Dear colleague,

The conductance plateaus of a filament in series with a lead resistance need not be multiples of the conductance quantum. The channel numbers and the lead resistance can nevertheless be recovered from the plateau currents. I show this for a model of a copper filament in Ta$_2$O$_5$, defined by the premises below; no measured property of copper or of the oxide enters.

The following plateau currents were made for this exercise and are rounded as data are. The filament is being formed, so the current rises from one plateau to the next. The voltage across the whole cell, leads included, is $V=100$~mV and is taken as free of error.

\begin{center}
\begin{tabular}{cccc}
plateau $j$ & $I_j$ ($\mu$A) & $G_j=I_j/V$ ($\mu$S) & $G_j/G_0$\\ \hline
1 & 13.46 & 134.6 & 1.74\\
2 & 18.82 & 188.2 & 2.43\\
3 & 23.71 & 237.1 & 3.06\\
4 & 27.90 & 279.0 & 3.60
\end{tabular}
\end{center}

Each current has an independent random error of zero mean and standard deviation $u_I=0.05~\mu$A, with rounding included. All four also share one unknown gain error $\varepsilon$ of the ammeter, defined by $I_{\rm read}=(1+\varepsilon)I_{\rm true}$, with zero mean and standard deviation $\gamma=0.2\,\%$. The two kinds of error are independent. The letter $u$ denotes a standard deviation throughout, and errors are carried to first order.

The last column uses $G_0=2e^2/h=77.48~\mu$S, where $e>0$ is the elementary charge. Its entries are not integers, and the three current steps, 5.36, 4.89 and 4.19~$\mu$A, shrink. Both features follow from a series resistance.

\textbf{The model.} Let the filament have $n$ open channels, each spin-degenerate and with transmission one at all energies that contribute to the current. With a voltage $V_f$ across the filament and the Fermi function $f$ of its contacts, the current is
\begin{equation}
I=\frac{2e}{h}\,n\int_{-\infty}^{\infty}\left[f(E-eV_f)-f(E)\right]dE=nG_0V_f .
\end{equation}
The integral equals $eV_f$ at any temperature: it vanishes at $V_f=0$, and its derivative with respect to $eV_f$ is $-\int f'(E)\,dE=1$.

Let the lead be ohmic, with the same resistance $R_s$ on every plateau, and let the electrons lose phase memory between filament and lead. The two voltages then add, $V=V_f+IR_s$. With $R_0=1/G_0=12906~\Omega$ this gives
\begin{equation}
\frac{V}{I}=R_s+\frac{R_0}{n},
\qquad
G_n=\frac{nG_0}{1+nG_0R_s}.
\end{equation}
Subtracting neighbouring values gives the step
\begin{equation}
G_{n+1}-G_n=\frac{G_0}{(1+nG_0R_s)\,[1+(n+1)G_0R_s]} .
\end{equation}
For $R_s>0$ the denominator grows with $n$, so the steps shrink, and $G_n$ tends to $1/R_s$.

I add one premise about your staircase: each plateau has one channel more than the plateau before it. The number of channels on the first plateau and the value of $R_s$ remain unknown.

\textbf{Channel numbers.} Resistance is the convenient variable, because $R_s$ drops out of differences. Put $R_j=V/I_j$ and $\Delta_j=R_j-R_{j+1}$. If plateau $j$ has $\nu_j$ channels, then
\begin{equation}
\Delta_j=R_0\left(\frac1{\nu_j}-\frac1{\nu_j+1}\right)=\frac{R_0}{\nu_j(\nu_j+1)},
\qquad
\nu_j=\frac12\left(\sqrt{1+\frac{4R_0}{\Delta_j}}-1\right),
\end{equation}
where the positive root is taken. The formula does not force $\nu_j$ to be an integer, so the data can contradict the model here.

For the errors, differentiate $R_j=V/I_j$ and $\nu_j(\nu_j+1)=R_0/\Delta_j$:
\begin{equation}
u(R_j)=\frac{V u_I}{I_j^2},
\qquad
\delta\nu_j=-\frac{\nu_j(\nu_j+1)}{2\nu_j+1}\,\frac{\delta\Delta_j}{\Delta_j}.
\end{equation}
The random errors of $R_j$ and $R_{j+1}$ are independent, hence
\begin{equation}
u(\nu_j)=\frac{\nu_j(\nu_j+1)}{2\nu_j+1}\,
\frac{\sqrt{u(R_j)^2+u(R_{j+1})^2}}{\Delta_j}.
\end{equation}
The numbers are

\begin{center}
\begin{tabular}{cccccc}
$j$ & $R_j$ ($\Omega$) & $u(R_j)$ ($\Omega$) & $\Delta_j$ ($\Omega$) & $\nu_j$ & $u(\nu_j)$\\ \hline
1 & 7429 & 27.6 & 2116 & 2.020 & 0.018\\
2 & 5313 & 14.1 & 1096 & 2.968 & 0.026\\
3 & 4218 & 8.9 & 633 & 4.042 & 0.039\\
4 & 3584 & 6.4 & -- & -- & --
\end{tabular}
\end{center}

Each $\nu_j$ lies within two standard deviations of an integer, and more than ten standard deviations from every other integer. The integers are 2, 3 and 4, in the order that the one-channel premise requires. The four plateaus therefore have $n_j=2,3,4,5$.

The gain error does not upset this assignment. It multiplies every true resistance by $1+\varepsilon$ relative to the value read, so $\delta\Delta_j/\Delta_j=\varepsilon$. For the third pair the resulting standard deviation of $\nu_3$ is 0.0045, and for all three pairs it is smaller than the random part in the table.

\textbf{The lead resistance.} With the integers fixed, each plateau gives its own estimate $\rho_j=R_j-R_0/n_j$. In order these are 976, 1011, 991 and 1003~$\Omega$. To combine them, minimise
\begin{equation}
\chi^2(R_s)=\sum_{j=1}^{4}\frac{(\rho_j-R_s)^2}{u(R_j)^2}.
\end{equation}
Since $1/u(R_j)^2$ is proportional to $I_j^4$, setting the derivative to zero yields
\begin{equation}
\hat R_s=\frac{\sum_j I_j^4\rho_j}{\sum_j I_j^4}=1000~\Omega .
\end{equation}
The weights contain measured currents, but their errors multiply the differences $\rho_j-\hat R_s$, which are themselves of first order. They thus contribute at second order. What remains is
\begin{equation}
\delta\hat R_s=-V\,\frac{\sum_j I_j^2\,\delta I_j}{\sum_j I_j^4},
\qquad
u_{\rm ran}=\frac{V u_I}{\sqrt{\sum_j I_j^4}}=4.8~\Omega .
\end{equation}
The highest plateau carries 56\,\% of the weight. The reason is the sensitivity $\partial G_n/\partial R_s=-G_n^2$, whose magnitude grows with $G_n$.

As a check on the linearisation, I also minimised the squared differences between measured and modelled currents directly. The result differs from $\hat R_s$ by 0.04~$\Omega$, less than a tenth of $u_{\rm ran}$.

The gain error acts on all four plateaus together, so averaging does not remove it. Replacing $R_j$ by $(1+\varepsilon)R_j$ in the weighted mean moves the estimate by
\begin{equation}
\varepsilon\bar R,\qquad
\bar R=\frac{\sum_j I_j^4R_j}{\sum_j I_j^4}=4087~\Omega .
\end{equation}
Its standard deviation is $u_{\rm gain}=\gamma\bar R=8.2~\Omega$, larger than the random part. The independent contributions add in quadrature:
\begin{equation}
R_s=1000\pm 9~\Omega .
\end{equation}
For this cell a better calibration of the ammeter can thus reduce the variance of $R_s$ by more than the removal of all random error would.

The minimum of $\chi^2$ is 2.6. Its expected value under random error alone is 3, because
\begin{equation}
\sum_j\frac{(\rho_j-\hat R_s)^2}{u(R_j)^2}
=\sum_j\frac{(\rho_j-R_s)^2}{u(R_j)^2}-\frac{(\hat R_s-R_s)^2}{u_{\rm ran}^2},
\end{equation}
and the two terms on the right have expectations 4 and 1. The scatter of the four estimates gives no reason to add a further parameter.

\textbf{What the one-channel premise does.} It cannot be dropped. For $n<6$ the identity
\begin{equation}
R_s+\frac{R_0}{n}=\left(R_s+\frac{R_0}{6}\right)+\frac{R_0}{n'},
\qquad n'=\frac{6n}{6-n},
\end{equation}
turns the channel numbers 2, 3, 4, 5 into 3, 6, 12, 30. These are integers too, and they give the same four currents with a lead resistance of 3151~$\Omega$. No improvement in the accuracy of these four readings can separate the two descriptions.

The step from the channel numbers 2, 3, 4, 5 to 3, 6, 12, 30 lowers every $1/n$ by 1/6, and the figure shows it as a shift of the four measured resistances $V/I_j$ to the left, at fixed $V=100$ mV. Each set of points follows a straight line of slope $R_0$, and the two lines reach $1/n=0$ at the lead resistances 1000 and 3151 $\Omega$.

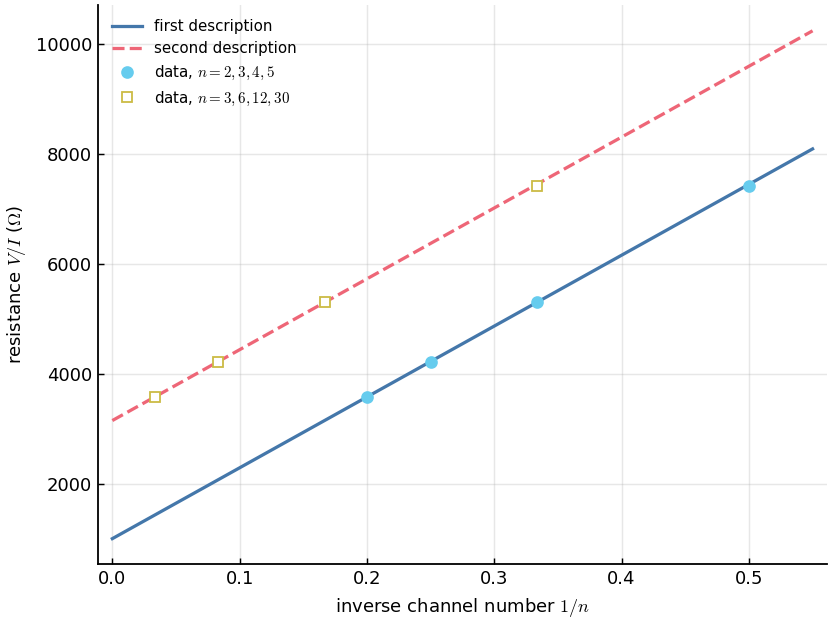

Higher plateaus can. In the second description no current can exceed $V/(R_s+R_0/6)=31.74~\mu$A. In the first, the plateau with seven channels lies at $V/(R_s+R_0/7)=35.17~\mu$A. A reading there would rule out the second description.

\textbf{The next plateau.} With one channel added, the first description predicts a current $I_6=31.74~\mu$A. To judge a new reading you need the error of its difference from this prediction, and the gain error enters both. Write $R_6=R_s+R_0/6$, let $\eta$ be the random error of the new reading, and let $\delta_{\rm ran}$ be the random error of $\hat R_s$. Since $\hat R_s=R_s+\delta_{\rm ran}-\varepsilon\bar R$ to first order,
\begin{equation}
I_{6,\rm read}-I_{6,\rm pred}
=I_6\left[\frac{\delta_{\rm ran}}{R_6}+\varepsilon\left(1-\frac{\bar R}{R_6}\right)\right]+\eta .
\end{equation}
The three errors are independent, so the standard deviation of the difference is
\begin{equation}
\sqrt{\left(\frac{I_6u_{\rm ran}}{R_6}\right)^2
+\left[I_6\gamma\left(1-\frac{\bar R}{R_6}\right)\right]^2+u_I^2}
=0.072~\mu\mathrm{A}.
\end{equation}
The factor $1-\bar R/R_6=-0.30$ shows that the gain error partly cancels when the same ammeter is used for both.

\textbf{How far the staircase can be read.} Ask that a step be at least five times the standard deviation $\sqrt2\,u_I$ of the difference between two readings. With $r=G_0R_s$ and $Q=VG_0/(5\sqrt2\,u_I)$, the step formula turns this into $(1+nr)(1+nr+r)\le Q$, or
\begin{equation}
n\le\frac1r\left(\frac{\sqrt{r^2+4Q}-r}{2}-1\right)=47.0.
\end{equation}
At the fitted $R_s$, the last step that meets the criterion starts from $n=47$. The conductance that the staircase approaches is $1/R_s=1000\pm9~\mu$S, where the error follows from $u(1/R_s)=u(R_s)/R_s^2$.